Phase-space committor and stochastic separatrix at a parabolic barrier

1. Premises

(a) A classical coordinate x with mass m and velocity v moves in the potential U(x) = −½ m ω_b² x², taken to hold for all x. Reactants lie at x < 0, products at x > 0.

(b) The bath has temperature T and exerts a memoryless friction with constant rate γ > 0:

dx/dt = v,   dv/dt = ω_b² x − γ v + ξ(t)/m.   (1)

(c) The force ξ is Gaussian white noise, independent of the initial state, with E[ξ(t)] = 0 and E[ξ(t) ξ(t′)] = 2mγkT δ(t − t′). Here E is the average over the noise and k is Boltzmann's constant.

Notation:

σ² = kT/m,   D = γσ².

Brackets ⟨…⟩ denote the average over the Maxwell distribution M(v) = exp(−v²/2σ²)/(σ√(2π)). The unit step is θ, and the standard normal distribution function is

N(z) = ½ erfc(−z/√2),   N′(z) = exp(−z²/2)/√(2π),   N(−z) = 1 − N(z).

Definition. The committor q(x,v) is the limit, for t → ∞, of the probability that a trajectory started at (x,v) is on the product side at time t. The stochastic separatrix is the set of phase-space points with q = ½.

2. The backward equation

By (b) and (c) the pair (x,v) is a Markov process. Let it run for a short time Δt, during which it moves by (Δx,Δv). The probability of ending as product is the average of that probability over the intermediate points:

q(x,v) = E[q(x + Δx, v + Δv)].   (2)

To first order in Δt, (1) gives

E[Δx] = v Δt,   E[Δv] = (ω_b² x − γv) Δt,   E[(Δv)²] = 2D Δt.

The last moment is the double time integral of the noise correlation, divided by m². All other moments are of higher order in Δt. Expand (2) in Δx and Δv, divide by Δt and let Δt → 0:

v ∂q/∂x + (ω_b² x − γv) ∂q/∂v + D ∂²q/∂v² = 0.   (3)

This is the stationary backward Klein–Kramers equation; its variables are those of the starting point. We seek a solution between 0 and 1 with, at fixed v,

q → 0 for x → −∞,   q → 1 for x → +∞.   (4)

The existence of the limit that defines q, its smoothness and the conditions (4) are taken for granted here and proved in section 4.

3. Reduction to one variable

The drift in (3) is linear in x and v, and the diffusion coefficient is constant. Try a function of one linear combination,

q = f(u),   u = v + a x,

with a constant a to be found. Then ∂q/∂x = a f′, ∂q/∂v = f′ and ∂²q/∂v² = f″, and (3) becomes

[(a − γ) v + ω_b² x] f′ + D f″ = 0.

This is an ordinary differential equation in u if the bracket is a multiple of u, say λ(v + a x). Compare the coefficients of v and of x:

a − γ = λ,   ω_b² = λa.

Eliminating a,

λ(λ + γ) = ω_b².   (5)

The product of the two roots is −ω_b², so one is positive and one negative. For either root

λ u f′ + D f″ = 0,   hence   f′ ∝ exp(−λu²/2D).

With the negative root f′ grows without bound as |u| → ∞. A bounded f would then be constant, against (4). From now on λ is the positive root:

λ = √(ω_b² + γ²/4) − γ/2,   a = λ + γ = ω_b²/λ.   (6)

Now f′ is a Gaussian in u with variance

s² = D/λ = γkT/(mλ).   (7)

Since a > 0, the limits x → ±∞ are the limits u → ±∞. Conditions (4) fix both constants of integration: f vanishes at −∞ and f′ has unit area. Therefore f = N(u/s), or

q(x,v) = ½ erfc[−u √(mλ/(2γkT))],   u = v + (λ + γ) x.   (8)

4. Proof that (8) is the committor

Section 3 produced a solution of (3) from a trial form. To identify it with the probability defined in section 1, solve (1) directly. Introduce a second combination w next to u:

u = v + a x,   w = v − λx,   x = (u − w)/(λ + a).

Differentiate, and use (1), a − γ = λ and ω_b² = λa:

du/dt = (a − γ) v + ω_b² x + ξ/m = λu + ξ/m,

dw/dt = −(λ + γ) v + ω_b² x + ξ/m = −a w + ξ/m.   (9)

Thus u is the unstable mode of the barrier, with growth rate λ, and w is the stable mode, with decay rate a. The same noise drives both.

Integrate the first equation with the factor exp(−λt), from the initial value u₀:

exp(−λt) u(t) = u₀ + Z(t),   Z(t) = (1/m) ∫₀ᵗ exp(−λt′) ξ(t′) dt′.

Z(t) is linear in a Gaussian noise, so it is Gaussian. Its mean is zero and its variance is

2D ∫₀ᵗ exp(−2λt′) dt′ = s² [1 − exp(−2λt)].

The part of the integral beyond t has variance s² exp(−2λt). Hence Z(t) converges in mean square to a Gaussian variable Z of mean zero and variance s².

The second equation, integrated in the same way, gives w(t) the mean w₀ exp(−at) and the variance (D/a)[1 − exp(−2at)]. Both are bounded, so exp(−λt) w(t) → 0 in mean square. Together,

exp(−λt) x(t) → (u₀ + Z)/(λ + a).   (10)

The limit has a continuous distribution, so the probability of x(t) > 0 converges to the probability that the limit is positive:

q = Prob(u₀ + Z > 0) = N(u₀/s).   (11)

This is (8). The committor therefore exists, is smooth and obeys (4). The width s is the standard deviation of the accumulated noise, each kick being weighted by exp(−λt′).

5. The stochastic separatrix

N increases strictly and N(0) = ½. So q = ½ is equivalent to u = 0, and the separatrix is the straight line

v = −(λ + γ) x.   (12)

Consequences:

(i) All lines of constant q are parallel to (12). The reflection (x,v) → (−x,−v) reverses u, so q(−x,−v) = 1 − q(x,v).

(ii) The separatrix does not depend on T. Without noise, (9) keeps u = 0 and lets w decay, so a point on (12) slides into the saddle (0,0) as exp(−at). The stochastic separatrix coincides with the stable manifold of the damped, noise-free motion.

(iii) Temperature sets the width of the layer in which q passes from 0 to 1. The width is s along v, and along x it is

ℓ = s/a = (σ/ω_b) √(γ/(λ + γ)).   (13)

Both widths grow as √T.

(iv) The line x = 0 meets the separatrix at the single point v = 0. A particle on top of the barrier has q(0,v) = N(v/s), which exceeds ½ for v > 0.

(v) A particle at x < 0 lies ½ m ω_b² x² below the top. For even odds it needs the forward velocity a|x|. Its kinetic energy is then ½ m a² x², which is (ω_b/λ)² times the height still to be climbed.

Limits at fixed T and ω_b. For γ → 0, λ and a tend to ω_b and s → 0. Off the separatrix q then tends to θ(v + ω_b x). For γ → ∞, λ tends to zero as ω_b²/γ, so that 1/s → 0 and ℓ → σ/ω_b. The velocity drops out and q → N(ω_b x/σ).

6. Two Maxwell averages

Let the initial velocity be drawn from M(v). By (11), ⟨q⟩ is the probability that a x + v + Z > 0. The variables v and Z are independent Gaussians of mean zero, so their sum is Gaussian with variance

σ² + s² = σ² (λ + γ)/λ = σ² a²/ω_b².

The last step uses λ = ω_b²/a. Dividing a x by the standard deviation σa/ω_b gives

⟨q(x,v)⟩ = N(ω_b x/σ).   (14)

The friction has cancelled: for thermal initial velocities the committor at every γ equals its high-friction limit.

For the average of v q, use v M = −σ² dM/dv and integrate by parts. The boundary terms vanish because q is bounded. Since q depends on v + a x, we also have ∂q/∂v = (1/a) ∂q/∂x. Thus

⟨v q⟩ = σ² ⟨∂q/∂v⟩ = (σ²/a) d⟨q⟩/dx.

Insert (14) and ω_b/a = λ/ω_b:

⟨v q(x,v)⟩ = (σ/√(2π)) (λ/ω_b) exp(−ω_b² x²/2σ²).   (15)

7. The transmission coefficient

A rate needs one more premise.

(d) The reactant side is kept in equilibrium and products are removed. The phase-space density P is stationary, and at fixed v the ratio P/ρ tends to 1 for x → −∞ and to 0 for x → +∞. Here

ρ(x,v) = ρ₀ exp(ω_b² x²/2σ²) M(v)

is the Boltzmann density, and ρ₀ is the equilibrium density per unit length at the top.

The transmission coefficient κ is the flux carried by P, divided by the transition-state flux. The latter counts all forward crossings of x = 0 in equilibrium:

J_TST = ρ₀ ⟨v θ(v)⟩ = ρ₀ σ/√(2π).   (16)

Both fluxes refer to the same reactant population, so κ is also the ratio of the rate constants.

P obeys the stationary forward Klein–Kramers equation, the adjoint of (3):

−v ∂P/∂x − ω_b² x ∂P/∂v + ∂/∂v [γvP + D ∂P/∂v] = 0.

Put P = ρh. The first two terms annihilate ρ, so they act on h alone. The bracket reduces to Dρ ∂h/∂v, because D ∂ρ/∂v = −γvρ. After division by ρ,

−v ∂h/∂x − (ω_b² x + γv) ∂h/∂v + D ∂²h/∂v² = 0.

This is (3) with v replaced by −v. It is solved by q(x,−v) and by a constant, and the combination with the limits required by (d) is

P(x,v) = ρ(x,v) [1 − q(x,−v)].   (17)

The flux is J = ∫ v P dv, over all v. The term with 1 is odd in v and drops out. In the other term substitute v → −v, then use (15):

J = ρ₀ exp(ω_b² x²/2σ²) ⟨v q(x,v)⟩ = ρ₀ (σ/√(2π)) λ/ω_b.

J is independent of x, as particle conservation requires in a stationary state. Evaluate it at x = 0 and divide by (16):

κ = ⟨v q(0,v)⟩/⟨v θ(v)⟩ = λ/ω_b = √(1 + γ²/4ω_b²) − γ/2ω_b.   (18)

This is the Kramers transmission coefficient, valid under premises (a) to (d). By (5), κ² = λ/(λ + γ), so 0 < κ < 1. Transition-state theory amounts to replacing the smooth function q(0,v) by the step θ(v).

Let p be the mean committor of forward crossings, each weighted by its flux: p = ⟨v θ(v) q(0,v)⟩/⟨v θ(v)⟩. By (i), backward crossings have the mean committor 1 − p, and they enter (18) with a minus sign. Hence κ = p − (1 − p), or

p = (1 + κ)/2.   (19)

8. Illustration: a junction pulsed to the top of the washboard barrier

Represent a Nb Josephson junction by a classical model: a supercurrent I_c sin φ in parallel with a capacitance C and a constant resistance R. The voltage is V = (ħ/2e) dφ/dt, with e the elementary charge. The resistor supplies a Gaussian noise current I_n with correlation (2kT/R) δ(t − t′). At bias current I the current balance reads

C dV/dt + V/R + I_c sin φ = I + I_n.

Multiplied by ħ/2e, this is a Langevin equation for φ with

m = C (ħ/2e)²,   γ = 1/(RC),   U(φ) = −E_J (cos φ + jφ),

where E_J = ħI_c/2e and j = I/I_c. The random force (ħ/2e) I_n has the strength 2(ħ/2e)² kT/R = 2mγkT, in agreement with (c).

For 0 < j < 1 the washboard has a maximum at φ_b = π − arcsin j, with curvature U″ = −E_J √(1 − j²). Put x = φ − φ_b and, as premise (a), replace the washboard by its parabola at this maximum:

ω_b² = 2e I_c √(1 − j²)/(ħC).

"Product" means that the phase leaves this barrier towards larger φ. A pulse is taken to end at t = 0 and to leave the junction with offset x and voltage V; afterwards the bias is constant. Multiplying u and s by ħ/2e turns (8) into

q = N[(V + Kx)/V_s],   K = (ħ/2e)(λ + γ),   V_s = √(γkT/(λC)).   (20)

Assume I_c = 20 μA, C = 2 pF and R = 5 Ω. These are parameters of the model, and the results below are the model's. Take T = 4.2 K and j = 0.8. Then

φ_b = 2.21 rad,
ω_b = 1.35 × 10¹¹ s⁻¹,
γ = 1.00 × 10¹¹ s⁻¹,
λ = 9.40 × 10¹⁰ s⁻¹.

The unstable mode grows by a factor exp(1) in 1/λ = 10.6 ps. The separatrix is V = −Kx with K = 63.8 μV per radian. The transition layer has the widths V_s = 5.55 μV in voltage and ℓ = 0.087 rad in phase. Equation (20) gives, for several end points of the pulse:

x = 0, V = −5 μV:   q = 0.184
x = 0, V = 0:   q = 1/2
x = 0, V = 5 μV:   q = 0.816
x = 0, V = 10 μV:   q = 0.964
x = −0.05 rad, V = 0:   q = 0.283
x = −0.05 rad, V = 5 μV:   q = 0.628

A pulse that stops 0.05 rad short of the top needs V = 3.19 μV for even odds. The last entry lies above this value, so the junction is more likely to go forward than back, although its phase is still on the reactant side.

The voltage V at the end of the pulse is varied in the figure, which shows the committor (20) for x = 0 and x = −0.05 rad at T = 4.2 K, with I_c, C, R and j held at the values above. Stopping short of the top shifts the curve by 3.19 μV without changing its shape. Lowering the temperature to 1.05 K at the same offset halves the width V_s but leaves the point q = ½ in place, because the separatrix does not depend on T.

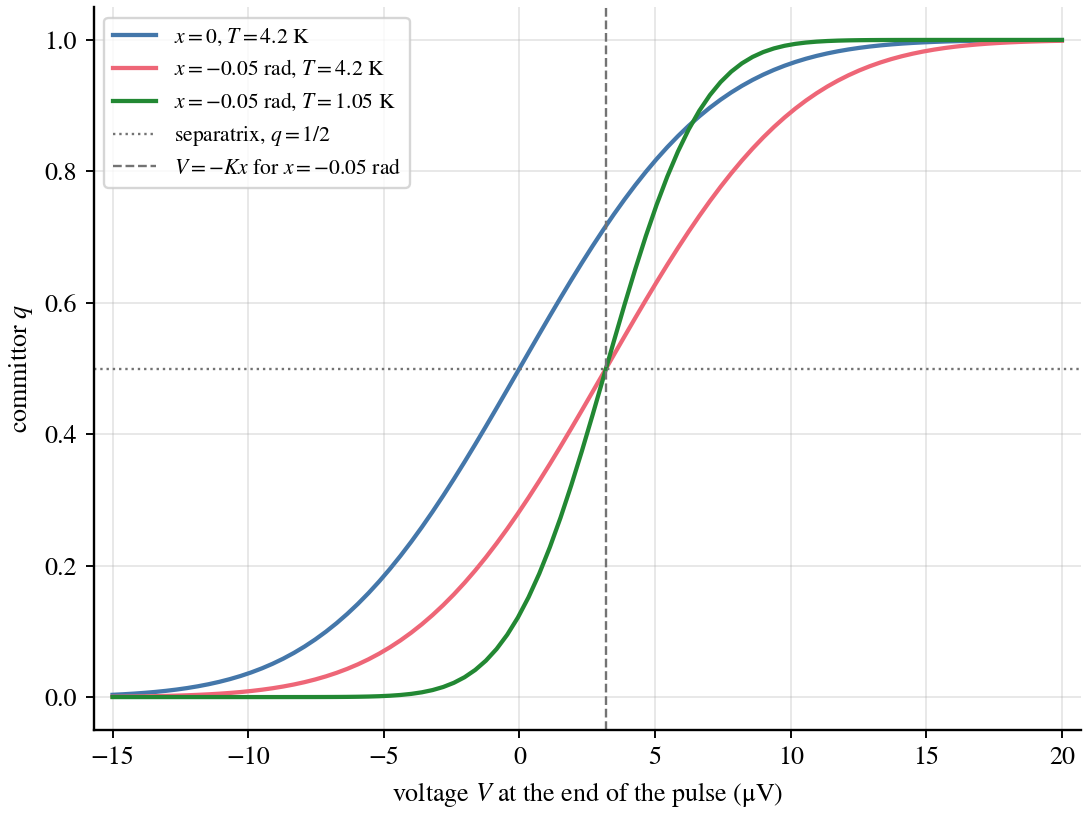

Finally, let the voltage at the top be thermally distributed, with standard deviation √(kT/C) = 5.38 μV. By (14) the mean committor is ½. By (19) the flux-weighted forward crossings end as product with probability p = 0.848, and by (18) the transmission coefficient is κ = λ/ω_b = 0.696.